# Petersson's pair natural orbital law in a four-level model of Li⁺

## Conventions

I use atomic units, so energies are in hartree. I treat Li⁺ as a nonrelativistic two-electron ion with a fixed point nucleus of charge $Z$ = 3 and write

$$H=H_0+\frac{\lambda}{r_{12}},\qquad H_0=\sum_{i=1}^{2}\left(-\tfrac12\nabla_i^2-\frac{Z}{r_i}\right).$$

The ground state of $H_0$ is a singlet with spatial function $\Phi(r_1,r_2)=(Z^3/\pi)e^{-Z(r_1+r_2)}$. By pair energy I mean the coefficient of $\lambda^2$ in the energy. The sign $\simeq$ means that the ratio of the two sides tends to 1 as the index grows.

A real symmetric pair function can be written as $\sum_k c_k\varphi_k(1)\varphi_k(2)$ with real orthonormal $\varphi_k$. These are its pair natural orbitals (PNOs), with occupations proportional to $c_k^2$. I keep the $N$ spatial orbitals of largest occupation, the reference orbital included. The error $\varepsilon$ is the truncated pair energy minus the complete one.

Shell $n$ contains the orbitals with $l=0,\dots,n-1$ and $m=-l,\dots,l$, which makes $n^2$ in all. Closing shell $n$ gives

$$N_n=\frac{n(n+1)(2n+1)}{6}=\frac{x^3}{3}-\frac{x}{12},\qquad x=n+\tfrac12, \tag{1}$$

so the first four closures are $N=1,5,14,30$. The statement I want to obtain is Petersson's law with an offset $\delta$,

$$\varepsilon\simeq\frac{C}{N+\delta},\qquad C=\frac{25}{512}. \tag{2}$$

## The Schwartz increment for Li⁺

The first-order function $\psi$ obeys $(H_0-E^{(0)})\psi=-(1/r_{12}-E^{(1)})\Phi$. I expand it in Legendre polynomials $P_l$ of the angle between the electrons and write its $l$-th term as $u_l\Phi P_l$. With

$$r_1=re^{t/2},\qquad r_2=re^{-t/2},\qquad L=l+\tfrac12,$$

the multipole expansion becomes $1/r_{12}=r^{-1}\sum_l e^{-L|t|}P_l$. For $l\ge1$ the constant $E^{(1)}$ drops out. The source is confined to $|t|$ of order $1/L$, so each derivative in $t$ counts as a factor $L$. Keeping the terms of order $L^2$ in the kinetic energy, I get

$$\left(-\partial_t^2+L^2\right)u_l=-r\,e^{-L|t|},\qquad u_l=-\frac{r}{2L^2}\,(1+L|t|)\,e^{-L|t|}.$$

This solution decays at large $|t|$ and has a continuous slope at $t=0$. The $l$-th Legendre coefficient of $r_{12}/2$ is

$$\frac r2\,e^{-L|t|}\left(\frac{e^{-|t|}}{2L+2}-\frac{e^{|t|}}{2L-2}\right).$$

At fixed $Lt$ and large $L$ it tends to $u_l$, so the high partial waves are those of the cusp term $\tfrac12r_{12}\Phi$.

The contribution of partial wave $l$ to the pair energy is $\Delta E_l=\langle\Phi|r_{12}^{-1}|u_l\Phi P_l\rangle$. The angular integral of $P_l^2$ gives $16\pi^2/(2L)$, and the radial measure is $r^5\,dr\,dt$. To leading order I set $t=0$ in $\Phi$ and use $\int_{-\infty}^{\infty}(1+L|t|)e^{-2L|t|}dt=3/(2L)$:

$$\Delta E_l\simeq-\frac{A}{L^4},\qquad A=6\pi^2\int_0^\infty r^5\,\Phi(r,r)^2\,dr=6Z^6\,\frac{5!}{(4Z)^6}=\frac{45}{256}. \tag{3}$$

This is Schwartz's increment. The nuclear charge cancels from it.

## The model

I keep a reference configuration $|0\rangle$, with both electrons in the orbital $n=1$, and one doubly occupied configuration $|nlm\rangle$ for every further orbital. The orbitals are real and orthonormal, with radial parts independent of $m$. I measure energies from the reference. Each configuration of shell $n\ge2$ lies at $D_n$ and couples to $|0\rangle$ through $\lambda K_n$, where

$$D_n=gZ^2n^2,\qquad K_n=Zn\sqrt{g\,w_n}.$$

All other matrix elements are zero. The gap parameter $g$ = 0.5 is assumed, and so is the sequence of positive, decreasing weights $w_n$, which I call a ladder. The powers of $Z$ follow from measuring lengths in units of $1/Z$, which makes $H_0$ scale as $Z^2$ and $1/r_{12}$ as $Z$.

Each configuration has the first-order amplitude and second-order energy

$$c_n=-\frac{K_n}{D_n}=-\frac{1}{Zn}\sqrt{\frac{w_n}{g}},\qquad -\frac{K_n^2}{D_n}=-w_n.$$

The pair function is diagonal in these orbitals, so they are its PNOs. Since $|c_n|$ decreases with $n$, selection by occupation fills them shell by shell.

Within a shell, the normalised sum $n^{-1}\sum_{lm}|nlm\rangle$ couples to the reference through $n\lambda K_n$, and the combinations orthogonal to it decouple. For $N=30$ the problem therefore reduces to four levels:

$$H_4=\begin{pmatrix}0&2\lambda K_2&3\lambda K_3&4\lambda K_4\\2\lambda K_2&D_2&0&0\\3\lambda K_3&0&D_3&0\\4\lambda K_4&0&0&D_4\end{pmatrix}.$$

Its leading blocks of size 1, 2 and 3 describe $N=1$, 5 and 14. At closure $n$ the lowest eigenvalue $\mathcal E$ obeys

$$\mathcal E=\lambda^2\sum_{j=2}^{n}\frac{j^2K_j^2}{\mathcal E-D_j}.$$

The coefficient of $\lambda^2$ follows by putting $\mathcal E=0$ on the right. The pair energy and its error are then

$$E_n=-\sum_{j=2}^{n}j^2w_j,\qquad \varepsilon_n=E_n-E_\infty=\sum_{j>n}j^2w_j. \tag{4}$$

By the addition theorem of spherical harmonics, the $2l+1$ configurations with given $n$ and $l$ add up to a function proportional to $P_l$. Angular momentum $l$ occurs in every shell with $j\ge l+1$, so the model's partial-wave increment for $l\ge1$ is

$$\Delta E_l=-(2l+1)\sum_{j>l}w_j. \tag{5}$$

Equations (4) and (5) sum the same weights, once by shell and once by angular momentum.

## The power ladder in closed form

My first choice is $w_n=a\,n^{-6}$. With the Hurwitz zeta function $\zeta(s,q)=\sum_{k\ge0}(k+q)^{-s}$, the sums become

$$\Delta E_l=-2La\,\zeta(6,l+1),\qquad \varepsilon_n=a\,\zeta(4,n+1),\qquad E_\infty=-a\left(\frac{\pi^4}{90}-1\right).$$

The midpoint form of the Euler–Maclaurin formula gives, for large $z$,

$$\zeta\!\left(s,z+\tfrac12\right)=\frac{z^{1-s}}{s-1}-\frac{s}{24}\,z^{-s-1}+O(z^{-s-3}). \tag{6}$$

Setting $s=6$ and $z=L$, I find

$$\Delta E_l=-\frac{2a}{5L^4}\left[1-\frac{5}{4L^2}+O(L^{-4})\right].$$

The power of $L$ agrees with (3), and matching the coefficient fixes

$$a=\frac52A=\frac{225}{512}.$$

Setting $s=4$ and $z=x$ gives

$$\varepsilon_n=\frac{a}{3x^3}\left[1-\frac{1}{2x^2}+O(x^{-4})\right].$$

By (1), $x^3\simeq3N_n$. Hence $\varepsilon_n\simeq a/(9N_n)$, which is (2) with

$$C=\frac a9=\frac{5}{18}A=\frac{25}{512}.$$

To see what the offset does, I define $\delta_n$ by the equality $\varepsilon_n=C/(N_n+\delta_n)$. Inverting the expansion gives $C/\varepsilon_n=x^3/3+x/6+O(1/x)$, and subtracting (1) leaves

$$\delta_n=\frac{1}{9\,\zeta(4,n+1)}-N_n=\frac x4+O(1/x). \tag{7}$$

In this ladder the offset grows as $N^{1/3}$, while $\delta_n/N_n$ tends to zero.

## Numbers at the four closures

With the charge of Li⁺ and the assumed $g$, the three excited levels are:

| $n$ | Orbitals | $D_n$ | $K_n$ | $c_n$ |
|---|---|---|---|---|
| 2 | 4 | 18 | 0.352 | −0.0195 |
| 3 | 9 | 40.5 | 0.156 | −0.00386 |
| 4 | 16 | 72 | 0.0879 | −0.00122 |

Diagonalising the unreduced matrix of 30 configurations at $\lambda$ = 0.01 gives $\mathcal E/\lambda^2$ = -0.034608. The closed form $E_4=-a(2^{-4}+3^{-4}+4^{-4})$ gives -0.034608. The complete ladder has $E_\infty$ = -0.036177, and the closures approach it as follows.

| $N$ | $E_n$ | $\varepsilon_n$ | $N\varepsilon_n/C$ | $\delta_n$ | $x/4$ |
|---|---|---|---|---|---|
| 1 | 0 | 0.036177 | 0.741 | 0.350 | 0.375 |
| 5 | -0.027466 | 0.008711 | 0.892 | 0.605 | 0.625 |
| 14 | -0.032891 | 0.003286 | 0.942 | 0.859 | 0.875 |
| 30 | -0.034608 | 0.001569 | 0.964 | 1.112 | 1.125 |

These are the model's energies: they rest on the assumed weights and on $A$, while $Z$ and $g$ cancel. The ratio $N\varepsilon_n/C$ rises towards 1. The offset increases at each closure, so no single $\delta$ reproduces all four errors.

## The general statement and a ladder with constant offset

Now I take any ladder with $n^6w_n\to a$. For every $\eta>0$, all weights beyond some shell lie between $(1-\eta)an^{-6}$ and $(1+\eta)an^{-6}$. The tails in (4) and (5) have terms of one sign, so at large $n$ and $l$ they lie within the same factors of their power-ladder values. It follows that

$$L^4\Delta E_l\to-\frac{2a}{5},\qquad N_n\varepsilon_n\to\frac a9.$$

Every such ladder that matches (3) therefore obeys (2) with the same $C$. The limit leaves $\delta$ undetermined, because $(N+\delta)/N\to1$ for any fixed $\delta$.

Next I ask for the ladder in which (2) is an equality at every closure, with one constant $\delta>-1$. Equation (4) requires $n^2w_n=\varepsilon_{n-1}-\varepsilon_n$. Since $N_n-N_{n-1}=n^2$, the unique solution is

$$w_n=\frac{C}{(N_{n-1}+\delta)(N_n+\delta)}. \tag{8}$$

Conversely, these weights make the sums in (4) telescope:

$$E_n=-\frac{C}{1+\delta}+\frac{C}{N_n+\delta},\qquad \varepsilon_n=\frac{C}{N_n+\delta}.$$

They also satisfy $n^6w_n\to9C=a$, so this ladder reproduces Schwartz's increment too.

I fix $\delta$ by assuming that shell 2 has the same weight as in the power ladder. This gives $(1+\delta)(5+\delta)=64/9$ and $\delta=1/3$. The limit is then $E_\infty=-3C/4$ = -0.036621, and the four-level matrix yields:

| $N$ | $n^6w_n/a$ | $E_n$ | $\varepsilon_n$ | $(N+\tfrac13)\varepsilon_n$ |
|---|---|---|---|---|
| 1 | – | 0 | 0.036621 | 0.048828 |
| 5 | 1.000 | -0.027466 | 0.009155 | 0.048828 |
| 14 | 1.060 | -0.033214 | 0.003407 | 0.048828 |
| 30 | 1.047 | -0.035011 | 0.001610 | 0.048828 |

The last column equals $25/512$ at all four closures.

## Extrapolation from two closures

With $C$ known, two successive energies determine the offset and the limit. I form $w_n=(E_{n-1}-E_n)/n^2$ and read (8) as the quadratic $y(y-n^2)=C/w_n$ for $y=N_n+\delta_{\rm fit}$. Its positive root gives

$$y=\frac{n^2}{2}+\sqrt{\frac{n^4}{4}+\frac{C}{w_n}},\qquad E_{\rm est}=E_n-\frac Cy.$$

For ladder (8) this returns $E_\infty$ from any two successive closures. For the power ladder $C/w_n=n^6/9$, and I obtain:

| Closures | $\delta_{\rm fit}$ | $E_{\rm est}$ | $E_{\rm est}-E_\infty$ |
|---|---|---|---|
| 1, 5 | 0.333 | -0.036621 | −4.44 × 10⁻⁴ |
| 5, 14 | 0.562 | -0.036244 | −6.70 × 10⁻⁵ |
| 14, 30 | 0.784 | -0.036194 | −1.67 × 10⁻⁵ |

All three estimates lie below the limit. At $N=30$ the extrapolation reduces the magnitude of the error by a factor of 94.

Expanding the root gives $\delta_{\rm fit}\simeq5n/24$, whereas (7) gives $\delta_n\simeq n/4$. The residual of the power ladder is therefore

$$E_{\rm est}-E_\infty=\frac{C\,(\delta_{\rm fit}-\delta_n)}{(N_n+\delta_n)(N_n+\delta_{\rm fit})}\simeq-\frac{3C}{8n^5},$$

compared with $\varepsilon_n\simeq3C/n^3$ before extrapolation.

## The role of equal weights within a shell

To test the premise that the weights are independent of $l$, I multiply both $D_n$ and $K_n$ of the power ladder by $6L/(5n)$. The amplitudes, and with them the order of the PNOs, stay the same. The weights become $w_{nl}=6aL/(5n^7)$, and (6) gives

$$\Delta E_l=-\frac{12}{5}\,aL^2\,\zeta(7,l+1)\simeq-\frac{2a}{5L^4},$$

which is again (3). Summing over a shell, however, gives $a(4n^2-1)/(5n^6)$, so

$$\varepsilon_n=\frac a5\left[4\zeta(4,n+1)-\zeta(6,n+1)\right]\simeq\frac45\,\frac{C}{N_n}.$$

The exponent survives and the coefficient changes. Schwartz's increment by itself therefore does not fix $25/512$. My derivation of that value holds for the second-order energy of the $1s^2$ pair, at shell closures, with weights that are equal within each shell and satisfy $n^6w_n\to a$.

As the last closed shell $n$ increases, I follow the scaled error $N_n\varepsilon_n/C$ at fixed $C$ = 0.0488 for three sets of weights that all reproduce Schwartz's increment; the curves continue the closed forms between the closures at integer $n$. The power ladder and the ladder with constant offset $\delta=1/3$ both rise towards 1, the latter faster. With the $l$-dependent weights $w_{nl}$ the ratio levels off at $4/5$ instead.

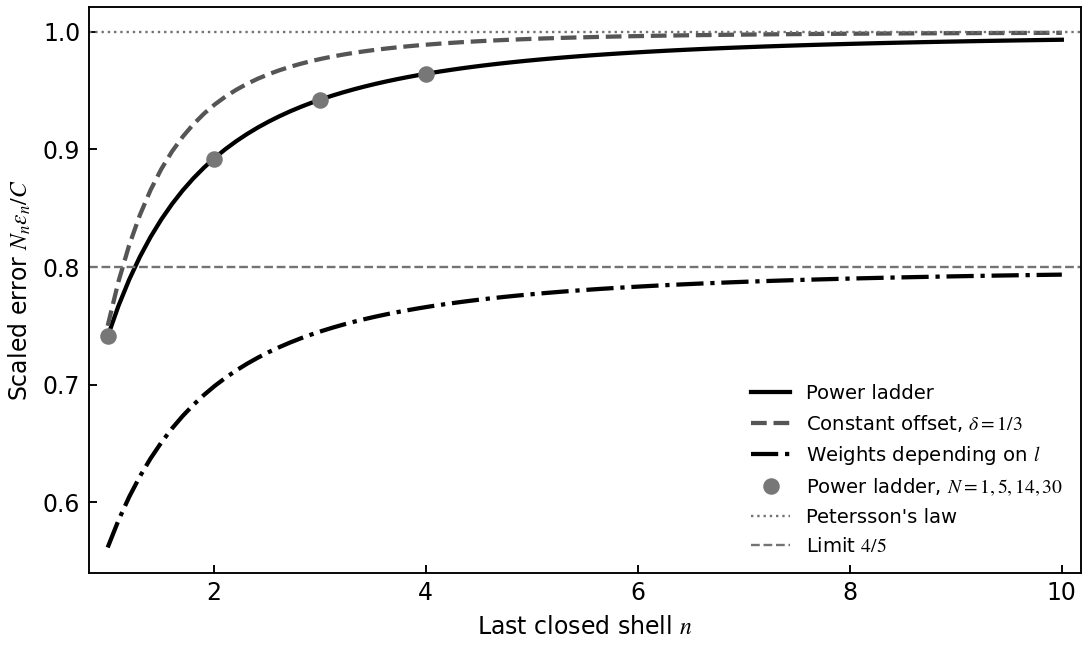

## Triplet pairs

For a $^3S$ pair I take a zeroth-order function that depends on $r_1$ and $r_2$, is odd in $t$ and vanishes linearly at $t=0$. It enters the increment twice, and each factor $t$ supplies a factor $1/L$. Thus $\Delta E_l\simeq-BL^{-6}$, with a constant $B$ that depends on the pair. Omitting all $l\ge X$ leaves an error $\simeq B/(5X^5)$.

An antisymmetric configuration contains two orbitals, and I assign half its energy to each. I assume that these shares behave as $-b\,n^{-8}$ at large $n$, independently of $l$. Applying (6) to (5) then gives $B=2b/7$. Applying it to (4) gives

$$\varepsilon_n\simeq\frac{b}{5x^5}\simeq\frac{7B}{10}\,(3N_n)^{-5/3}\simeq\frac{7B}{10\cdot3^{5/3}}\,(N_n+\delta)^{-5/3}$$

for any fixed $\delta$. With the cardinal number $X$ identified with the last closed shell $n$, the count $X^3\simeq3N$ turns the singlet law $X^{-3}$ into $(N+\delta)^{-1}$ and the triplet law $X^{-5}$ into $(N+\delta)^{-5/3}$.